Astigmatism of a pupil element heated by a dipole

Problem

A model glass element in the pupil of an i-line projection lens (wavelength λ = 365 nm) is a disc of radius R = 60 mm and thickness t = 10 mm. Dipole illumination heats it at two opposite spots, at distance s = 36 mm from the centre. The spots absorb the total power P = 0.2 W, half each, uniformly through the thickness. The edge is held at a fixed temperature and the faces are insulated. The assumed thermal conductivity is k = 1 W/(m K). The assumed increase of optical path per unit thickness and per kelvin is g = 2 × 10⁻⁶ K⁻¹, which includes the changes of index and thickness.

For the zone r ≤ b = 24 mm, find in the steady state
(a) the amplitude of the cos 2φ part of the temperature at r = b,
(b) the astigmatism of the wavefront after one pass parallel to the axis,
(c) the ratio of the cos 4φ to the cos 2φ temperature amplitude at r = b.

Conventions: T is the temperature rise above the edge, φ is measured from the line through the spots, and p = P/t. Each spot is a point in the plane of the disc. The wavefront W is the increase of optical path.

Result

For r < s, T is a constant plus the harmonics m = 2, 4, 6, …

T_m = p/(2πkm) · (r/s)^m · [1 − (s/R)^(2m)] · cos mφ.

The term m = 2 gives the astigmatism W₂ = A (r/b)² cos 2φ, with

A = g t · p/(4πk) · (b/s)² · [1 − (s/R)⁴].

Proof

1. Source. The heat enters on the circle r = s with the surface density (p/2s)[δ(φ) + δ(φ − π)]. In its Fourier series the two spots cancel for odd m and add for even m. The coefficient of cos mφ for even m ≥ 2 is p/(πs).

2. Radial functions. Away from the circle, ∇²T = 0, so T_m = f(r) cos mφ, where f combines r^m and r^(−m). Finiteness at r = 0, f(R) = 0 and continuity at r = s require

f = C (r/s)^m [1 − (s/R)^(2m)] for r < s,
f = C [(s/r)^m − (rs/R²)^m] for r > s.

3. Heat balance. The jump of the radial heat flux equals the source:

k [f′(s−) − f′(s+)] = 2kmC/s = p/(πs).

Hence C = p/(2πkm), which proves the formula for T_m. For m = 0 the solution finite at the centre is constant inside the circle.

4. Wavefront. One pass gives W = g t T. The part m = 2 varies as r² cos 2φ, the form of primary astigmatism. The other harmonics are orthogonal to it in φ, so A is the full astigmatism coefficient on the zone.

Numbers

(a) p = P/t = 20 W/m and p/(4πk) = 1.59 K. With (b/s)² = 0.444 and 1 − (s/R)⁴ = 0.870, the amplitude is 0.616 K.

(b) A = g t × 0.616 K = 12.3 nm, or 0.0337 λ. The mean of (r/b)⁴ cos² 2φ over the zone is 1/6, so the rms astigmatism is A/√6 = 5.03 nm. The path is longer along the line of the spots and shorter across it.

On the line of the spots the full optical path rises to 16.8 nm above its mean, higher than the crest of the astigmatism alone at 12.3 nm. Both are plotted against φ around the circle r = b = 24 mm, for s = 36 mm, R = 60 mm and P = 0.2 W, with the assumed k and g. The difference between the curves is the sum of the harmonics m = 4, 6, …, which sharpens the crests and makes the troughs shallower.

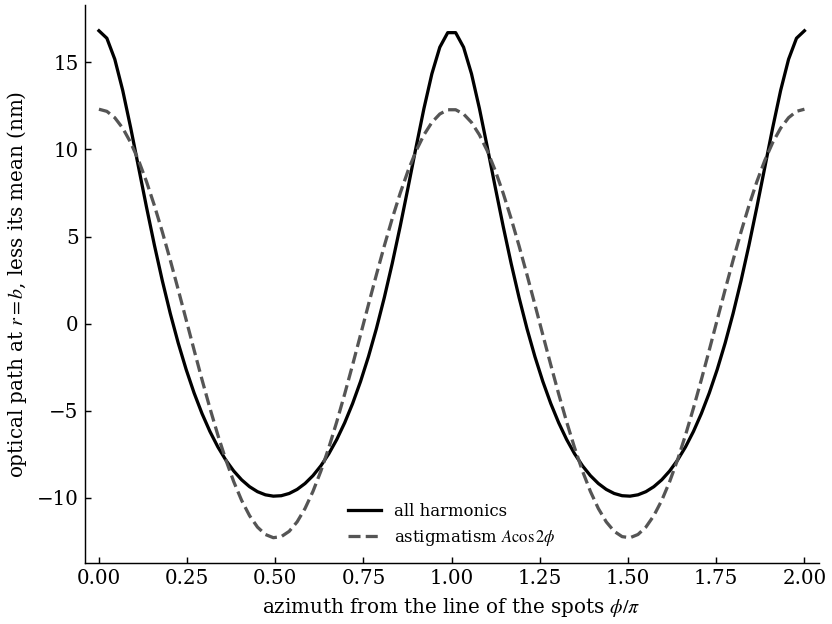

(c) Dividing the two amplitudes gives

½ (b/s)² [1 + (s/R)⁴] = 0.251.

These values belong to the model with the assumed k and g.